## Appendix: Scaling relations and hyperscaling from the cluster numbers

### Model, conventions and result

Consider a model cermet of tungsten grains in alumina. The grains occupy the sites of a $d$-dimensional lattice: a site holds metal with probability $p$, independently of all others, and oxide otherwise. Neighbouring metal sites are connected, and a cluster is a maximal connected set of metal sites. Lengths are measured in units of the site spacing, and

$$\varepsilon = p-p_c$$

is the distance from the percolation threshold $p_c$. The number of clusters with $s$ sites, per lattice site, is $n_s(\varepsilon)$; it counts finite clusters. The probability that a site belongs to the infinite cluster is $P$. Since each metal site lies either in a finite cluster or in the infinite one,

$$p=P+\sum_s s\,n_s . \tag{1}$$

The second moment is $S=\sum_s s^2 n_s$, and $\xi$ is the correlation length. The sign $\sim$ means equality up to a constant factor as $\varepsilon\to0$. The exponents are defined by

$$P\sim\varepsilon^{\beta}\ (\varepsilon>0),\qquad S\sim|\varepsilon|^{-\gamma},\qquad \xi\sim|\varepsilon|^{-\nu}. \tag{2}$$

The fractal dimension $d_f$ is defined by $s\sim R^{d_f}$ for large clusters of radius $R$ at the threshold. The cluster-number ansatz reads

$$n_s(\varepsilon)=s^{-\tau}f(z),\qquad z=\varepsilon s^{\sigma},\qquad \sigma>0 . \tag{3}$$

The result to be derived is

$$\beta=\frac{\tau-2}{\sigma},\qquad \gamma=\frac{3-\tau}{\sigma}, \tag{4}$$

$$d_f=d-\frac{\beta}{\nu}=\frac{1}{\sigma\nu},\qquad \tau=1+\frac{d}{d_f},\qquad d\nu=2\beta+\gamma . \tag{5}$$

The last relation contains the dimension $d$ explicitly and is called hyperscaling. Both derivations take $0<\beta<1$, $\gamma>0$ and $P=0$ for $\varepsilon\le0$.

### First derivation: moments of the ansatz and matching at the correlation length

**Premises on the cluster numbers.** Equation (3) holds for all $s$ above some fixed size, with $2<\tau<3$. The function $f$ is smooth, $f(0)>0$, and $f$ decays faster than any power for $z\to\pm\infty$. The finitely many smaller sizes have $n_s$ polynomial in $p$, so each of them changes by a term of order $\varepsilon$.

**The infinite cluster.** At the threshold $P=0$, and (1) gives $p_c=\sum_s s\,n_s(0)$. Subtracting this from (1) at $\varepsilon>0$ gives

$$P=\varepsilon+\sum_s s\,[n_s(0)-n_s(\varepsilon)] .$$

Insert (3) and replace the sum by an integral over $s$ from zero to infinity. The replacement changes the result by terms of order $\varepsilon$. What remains is

$$\int_0^\infty s^{1-\tau}\,[f(0)-f(\varepsilon s^\sigma)]\,ds .$$

With $s=(z/\varepsilon)^{1/\sigma}$ one has

$$s^{1-\tau}ds=\frac1\sigma\,\varepsilon^{(\tau-2)/\sigma}\,z^{-1-(\tau-2)/\sigma}\,dz ,$$

and therefore

$$P=\frac{\varepsilon^{(\tau-2)/\sigma}}{\sigma}\int_0^\infty z^{-1-(\tau-2)/\sigma}\,[f(0)-f(z)]\,dz+O(\varepsilon). \tag{6}$$

The integral converges at large $z$ because $\tau>2$. At small $z$ the bracket is of order $z$, so the integral converges there if $(\tau-2)/\sigma<1$. Under the same condition the first term in (6) dominates the terms of order $\varepsilon$. With a positive integral, comparison with (2) gives $\beta=(\tau-2)/\sigma$.

As an instance, the trial form $f(z)=e^{-z}$ for $z>0$ gives the integral the value $\Gamma(1-\beta)/\beta$, by one integration by parts.

Below the threshold the same substitution, with $|\varepsilon|$ in place of $\varepsilon$, must give $P=0$. This requires

$$\int_0^\infty z^{-1-\beta}\,[f(0)-f(-z)]\,dz=0 .$$

Since $f(-z)$ tends to zero at large $z$, the bracket is positive there. It must be negative elsewhere, so $f$ exceeds $f(0)$ somewhere at negative argument.

**The second moment.** The same substitution gives the divergent part

$$S\simeq\int_0^\infty s^{2-\tau}f(\varepsilon s^\sigma)\,ds
=\frac{|\varepsilon|^{-(3-\tau)/\sigma}}{\sigma}\int_0^\infty z^{(3-\tau)/\sigma-1}f(\pm z)\,dz , \tag{7}$$

with the upper sign for $\varepsilon>0$. The integral converges at $z=0$ because $\tau<3$, and at infinity because of the decay of $f$. Hence $\gamma=(3-\tau)/\sigma$. For the trial form above, the integral is $\Gamma(\gamma)$. Both relations in (4) are now established, and their sum is

$$\beta+\gamma=\frac1\sigma . \tag{8}$$

**One length for finite clusters.** The argument of $f$ reaches unit magnitude at the characteristic size

$$s_\xi=|\varepsilon|^{-1/\sigma}.$$

The premise of a single length states that clusters of this size have a radius of order $\xi$, and that $s\sim R^{d_f}$ holds up to that radius. Thus $s_\xi\sim\xi^{d_f}\sim|\varepsilon|^{-\nu d_f}$, and

$$d_f=\frac1{\sigma\nu}. \tag{9}$$

**Matching the infinite cluster.** For $\varepsilon>0$, take a box of side $\ell$ centred on a site of the infinite cluster, and let $M(\ell)$ be the number of its sites in the box. For $\ell\ll\xi$ the cluster is taken to be a fractal with the same dimension as the finite clusters, so $M\sim\ell^{d_f}$. For $\ell\gg\xi$ it is homogeneous with density $P$, so $M\sim P\ell^d$. Because $\xi$ is the one length at which the behaviour changes, both forms apply at $\ell=\xi$ up to constant factors:

$$\xi^{d_f}\sim P\,\xi^d\sim\xi^{\,d-\beta/\nu}. \tag{10}$$

Hence $d_f=d-\beta/\nu$.

**Hyperscaling.** From (4) and (9), $\beta/\nu=(\tau-2)/(\sigma\nu)=(\tau-2)d_f$. Inserting this in $d_f=d-\beta/\nu$ gives $d=(\tau-1)d_f$, or

$$\tau=1+\frac d{d_f}.$$

Multiplying $d=d_f+\beta/\nu$ by $\nu$ and using (9) and (8) gives

$$d\nu=\frac1\sigma+\beta=2\beta+\gamma ,$$

which completes (5).

The relation can be read as a count of clusters. With $s=s_\xi x$, the density of clusters larger than $s_\xi$ is

$$\int_{s_\xi}^{\infty}s^{-\tau}f\,ds=s_\xi^{1-\tau}\int_1^\infty x^{-\tau}f(\pm x^\sigma)\,dx\sim\xi^{-(\tau-1)d_f}=\xi^{-d}.$$

The mean number of such clusters in a volume $\xi^d$ therefore stays constant as the threshold is approached.

### Second derivation: change of length scale in a generating function

This derivation does not start from (3). It obtains (3) from the behaviour of a generating function under a change of length scale.

**Generating function.** For $h>0$ define

$$F(\varepsilon,h)=\sum_s n_s(\varepsilon)\,e^{-hs}. \tag{11}$$

If every metal site is marked independently with probability $1-e^{-h}$, then $e^{-hs}$ is the probability that a cluster of $s$ sites carries no mark. Differentiation and (1) give, for $h\to0^+$,

$$P=p+\partial_hF,\qquad S=\partial_h^2F. \tag{12}$$

**Premise of homogeneity.** Near the threshold, $F=F_r+F_s$, where $F_r$ is analytic in $\varepsilon$ and $h$. When all lengths are divided by $b>1$, the singular part per site obeys

$$F_s(\varepsilon,h)=b^{-d}F_s(b^{1/\nu}\varepsilon,\;b^{y}h). \tag{13}$$

The factor $b^{-d}$ expresses that a volume $b^d$ becomes one unit of volume. The exponent of $\varepsilon$ follows from $\xi(\varepsilon)=b\,\xi(b^{1/\nu}\varepsilon)$, which with $b=|\varepsilon|^{-\nu}$ gives the law for $\xi$ in (2). The exponent $y$ is so far unknown.

**Infinite cluster.** Differentiate (13) once with respect to $h$, let $h\to0^+$ and set $b=|\varepsilon|^{-\nu}$:

$$\partial_hF_s(\varepsilon,0^+)=|\varepsilon|^{\nu(d-y)}\,m_\pm,\qquad m_\pm=\partial_hF_s(\pm1,0^+). \tag{14}$$

Let $A(\varepsilon)=p+\partial_hF_r(\varepsilon,0)$, which is analytic. Take $\nu(d-y)$ to lie between 0 and 1. For $\varepsilon<0$, $P=0$ requires $A(\varepsilon)=-m_-|\varepsilon|^{\nu(d-y)}$. An analytic function has no such non-integer power, so $m_-=0$ and $A=0$ for $\varepsilon<0$. By analyticity $A=0$ also for small $\varepsilon>0$. Thus $P=m_+\varepsilon^{\nu(d-y)}$, and with $m_+>0$

$$\beta=\nu(d-y). \tag{15}$$

**Second moment.** A second differentiation gives another factor $b^y$:

$$\partial_h^2F_s(\varepsilon,0^+)=|\varepsilon|^{-\nu(2y-d)}\,\partial_h^2F_s(\pm1,0^+).$$

For finite non-zero amplitudes and $2y>d$ this term diverges, while the contribution of $F_r$ stays finite. Hence

$$\gamma=\nu(2y-d). \tag{16}$$

Adding twice (15) to (16) eliminates $y$:

$$2\beta+\gamma=\nu(2d-2y+2y-d)=d\nu .$$

Hyperscaling thus follows before any form of $n_s$ is specified.

**Cluster numbers.** Let $n(s,\varepsilon)$ be the large-$s$ form of $n_s$, with $s$ continuous. The singular part is taken to have the representation

$$\partial_h^2F_s(\varepsilon,h)=\int_0^\infty s^2\,n(s,\varepsilon)\,e^{-hs}\,ds .$$

Insert this in the second derivative of (13) and substitute $s=b^ys'$ on the right-hand side. The prefactor becomes $b^{2y-d}b^{-3y}=b^{-d-y}$. Uniqueness of the Laplace transform then gives

$$n(s,\varepsilon)=b^{-d-y}\,n(b^{-y}s,\;b^{1/\nu}\varepsilon). \tag{17}$$

The choice $b=s^{1/y}$ yields

$$n(s,\varepsilon)=s^{-1-d/y}\,n\!\left(1,\;\varepsilon s^{1/(\nu y)}\right).$$

This is the ansatz (3), with

$$\tau=1+\frac dy,\qquad \sigma=\frac1{\nu y}. \tag{18}$$

Consequently $(\tau-2)/\sigma=\nu(d-y)=\beta$ and $(3-\tau)/\sigma=\nu(2y-d)=\gamma$, which is (4).

**Fractal dimension.** By (17), the change of scale takes a cluster of $s$ sites to one of $b^{-y}s$ sites. If it also divides the cluster radius by $b$, then at the threshold $R(s)=b\,R(b^{-y}s)$. With $b=s^{1/y}$ this becomes $R(s)=s^{1/y}R(1)$, so $d_f=y$. Equations (15) and (18) then read $d_f=d-\beta/\nu=1/(\sigma\nu)$ and $\tau=1+d/d_f$. This completes (5).

**A solvable instance.** On a chain, $d=1$ and $p_c=1$. A cluster of $s$ sites needs $s$ metal sites and two oxide ends, so $n_s=p^s(1-p)^2$. Summation gives

$$F=\frac{(1-p)^2pe^{-h}}{1-pe^{-h}},\qquad S=\frac{p(1+p)}{1-p}.$$

With $\delta=1-p$, the leading form for small $\delta$ and $h$ is $\delta^2/(\delta+h)$. It satisfies (13) with $\nu=y=1$, and (16) gives $\gamma=1$, in agreement with $S\sim2/\delta$. The chain has no side $\varepsilon>0$, so it tests the homogeneity and $\gamma$, not the derivation of $\beta$.

### Values for the three-dimensional model cermet

Take $d=3$ and the given exponents $\nu=$ 0.876 and $\beta=$ 0.418. The relations determine the others:

| Quantity | Relation | Value |
|---|---|---|
| $d_f$ | $3-\beta/\nu$ | 2.52 |
| $\sigma$ | $1/(\nu d_f)$ | 0.452 |
| $\tau$ | $1+3/d_f$ | 2.19 |
| $\gamma$ | $3\nu-2\beta$ | 1.79 |

These values satisfy $2<\tau<3$ and $0<\beta<1$, as the derivations require.

For a numerical illustration, assume a site spacing of 5 nm, a distance $\varepsilon=$ 0.02 above the threshold, and unit amplitudes in the power laws for $\xi$, $P$ and $s_\xi$. The model then has $\xi=$ 154 nm, $P=$ 0.195 and $s_\xi=$ 5680 sites. A box of side $\xi$ contains 2.92 × 10⁴ lattice sites, of which $P\xi^3=$ 5680 belong to the infinite cluster. This equals $s_\xi$, as (10) demands. Halving $\varepsilon$ multiplies $\xi$ by 1.84, $P$ by 0.748 and $S$ by 3.46; these three factors do not depend on the amplitudes.

At what box side does the infinite cluster pass from fractal to homogeneous? The plot shows the two limiting forms of $M/\ell^3$, the fraction of lattice sites in the box that belong to the infinite cluster, for $\varepsilon=$ 0.02 and $\varepsilon=$ 0.002, with the exponents above and unit amplitudes. The falling fractal line meets each constant level $P$ at the corresponding $\xi$, so closer to the threshold the fractal form extends to larger boxes and ends at a lower density.

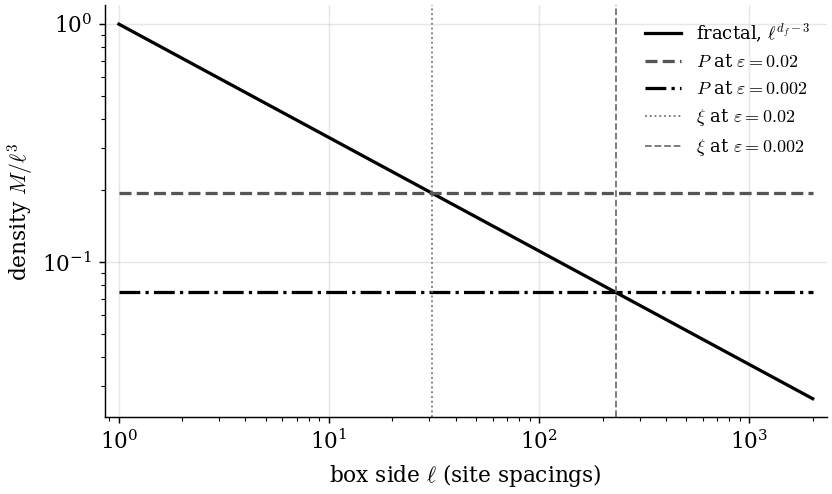

### What each route assumes

**First route.** The relations (4) use the ansatz, the stated smoothness and decay of $f$, and non-zero amplitudes. They contain no length and no dimension. Equation (9) adds that clusters of size $s_\xi$ have radius of order $\xi$. Hyperscaling enters with (10): the infinite cluster has the same fractal dimension as the finite ones below $\xi$, and is homogeneous above it.

**Second route.** The ansatz is a consequence here. The premises are the homogeneity (13) with the factor $b^{-d}$, the analyticity of $F_r$, finite non-zero amplitudes, and the Laplace representation of the singular part. The identification $d_f=y$ adds that cluster radii scale with the same factor $b$. Hyperscaling itself does not need this last premise.

**Dimensions.** The relations hold for dimensions below six in which these premises are met. For $d>6$, take the mean-field exponents $\beta=\gamma=1$ and $\nu=\tfrac12$ as given. Equation (8) then gives $\sigma=\tfrac12$, and (9) gives $d_f=4$, whereas (10) gives $d_f=d-2$. The two agree at $d=6$ and differ for $d>6$, so the matching premise fails there. In the second route, (15) requires $y=d-2$ and (16) requires $y=(d+2)/2$; these too agree at $d=6$ and differ above it, so (13) cannot hold with these exponents. At $d=6$ the mean-field values satisfy (4) and (5) with $\tau=\tfrac52$. Since $\beta=1$ lies outside the premise $\beta<1$, this is a consistency of the exponent values and not a consequence of the two derivations.